SMOOTHING OF SURFACE WAVINESS IN ACID ETCHING UNDER MIXED CONTROL

Statement

A silicon surface recedes at mean speed V under a stagnant acid film of mean thickness d. The etchant has diffusivity D and is consumed at the surface at the rate kc per area, where c is its local concentration and k is a speed. A ripple of wavenumber q = 2π/λ and small amplitude a decays as exp(−st), with

s = V k q coth(qd) / [k + D q coth(qd)].

Equivalently, the mean depth Λ = V/s removed while the amplitude falls by a factor e is

Λ = D/k + tanh(qd)/q.

The first term belongs to the surface reaction, the second to diffusion.

Premises: a ≪ d and qa ≪ 1; diffusion is stationary, and interface motion is neglected in the transport equation and flux balance; k is independent of position and orientation; the outer film boundary is flat, has fixed concentration c₀ and follows the mean surface, so that d stays constant.

Dimensional analysis

The six quantities s, V, k, D, q and d contain length and time, which leaves four groups: sd/V, B = kd/D, u = qd and V/k. The equations are linear in concentration. Scaling c₀ at fixed k, D, q and d therefore scales s and V equally, and V/k drops out of sd/V. With T = tanh(u)/u,

sd/V = 1/(1/B + T).

Regimes at fixed V

• Long waves, u → 0: s = [Vk/(D + kd)] [1 + Bu²/(3(1 + B)) + …].
• Thick film, u ≫ 1: s = [Vkq/(k + Dq)] [1 + 2B exp(−2u)/(B + u) + …].
• Short waves, q → ∞: s = (Vk/D) [1 − k/(Dq) + …].
• Thin film, d → 0: s = (Vk/D) [1 − kd/D + …].
• Slow reaction or fast diffusion, B → 0: s = (Vk/D) [1 − BT + …].
• Fast reaction or slow diffusion, B → ∞: s = Vq coth(qd) [1 − u coth(u)/B + …]. The leading term tends to V/d for long waves.
• Small or large V, within the premises: s is proportional to V.

If k changes at fixed c₀, V changes too. Let Ω be the silicon volume removed per amount of etchant consumed. Then V = Ωkc₀/(1 + B), and for small B

s = (Ωk²c₀/D) [1 − B(1 + T) + …].

A reduction of k alone thus lowers V linearly but s quadratically, to leading order.

Crossovers

The diffusion asymptotes d and 1/q meet at qd = 1, or λ = 2πd. The reaction and diffusion terms of Λ are equal when

u coth(u) = B.

The left side rises from 1 without bound, so there is one crossover for B > 1 and none for B < 1. It lies near u = √[3(B − 1)] for B just above 1, and near u = B for B ≫ 1. Between the longest and shortest waves s rises by the factor 1 + B. A slow reaction therefore smooths all wavelengths at nearly the same rate.

Numbers for assumed values

The model wafer has assumed values d = 0.05 mm, D = 10⁻⁵ cm²/s, k = 4 × 10⁻⁴ cm/s and V = 50 nm/s. They give B = 0.200, so the reaction term is the larger one at every wavelength. The diffusion asymptotes meet at λ = 0.314 mm. The last column gives the amplitude fraction left after a mean removal of 0.03 mm.

λ (mm) | Λ (mm) | s (1/s) | fraction left
2 | 0.300 | 1.67 × 10⁻⁴ | 0.905
0.3 | 0.287 | 1.74 × 10⁻⁴ | 0.901
0.05 | 0.258 | 1.94 × 10⁻⁴ | 0.890

For comparison, an assumed k = 4 × 10⁻² cm/s with the same d and D gives B = 20. The control crossover then lies at λ = 0.0157 mm, and Λ at λ = 2 mm drops to 0.0521 mm.

The wavelength λ is varied at fixed d = 0.05 mm and D = 10⁻⁵ cm²/s, and Λ is plotted for both values of k together with its diffusion term. For k = 4 × 10⁻⁴ cm/s the curve is nearly flat, so all wavelengths are smoothed at nearly the same rate. For k = 4 × 10⁻² cm/s, Λ approaches the diffusion term at long waves and levels off at D/k at short ones; the two terms are equal at λ = 0.0157 mm.

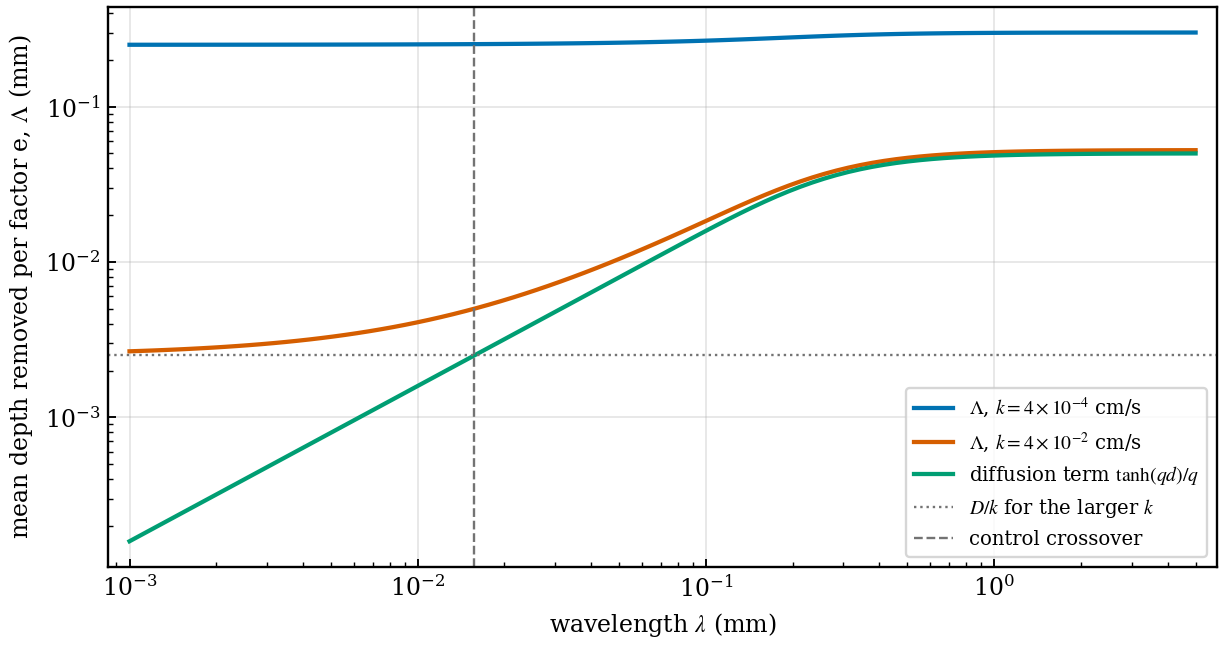

Proof

Let z point from the mean surface into the acid. The flat solution is c = cₛ + Gz, with DG = kcₛ and cₛ + Gd = c₀. Hence G = kc₀/(D + kd) and V = Ωkcₛ = ΩDG.

For the surface z = a cos(qx), Laplace's equation and zero perturbation at z = d give

c′ = A cos(qx) sinh[q(d − z)]/sinh(qd).

To first order, the flux balance at the displaced surface reads

−D A q coth(qd) = k(Ga + A),

so A = −kGa/[k + Dq coth(qd)]. A crest sees the concentration change Ga + A, hence

da/dt = −Ωk(Ga + A) = −ΩDG · kq coth(qd) a/[k + Dq coth(qd)] = −sa.

Dividing V by s gives Λ.

The corrections follow from 1/(1/B + T): insert T = 1 − u²/3 + … for small u, or T = [1 − 2exp(−2u) + …]/u for large u, and expand in B or 1/B at fixed u. The short-wave and thin-film forms use tanh(qd)/q → 1/q and tanh(qd)/q → d.

For the crossover, the derivative of u coth(u) is [sinh(2u) − 2u]/[2 sinh²(u)], which is positive for u > 0. Thus u coth(u) increases, T = 1/[u coth(u)] decreases from 1 to 0, and s rises with q from Vk/(D + kd) to Vk/D. Expanding u coth(u) as 1 + u²/3 for small u, and as u for large u, gives the two crossover estimates.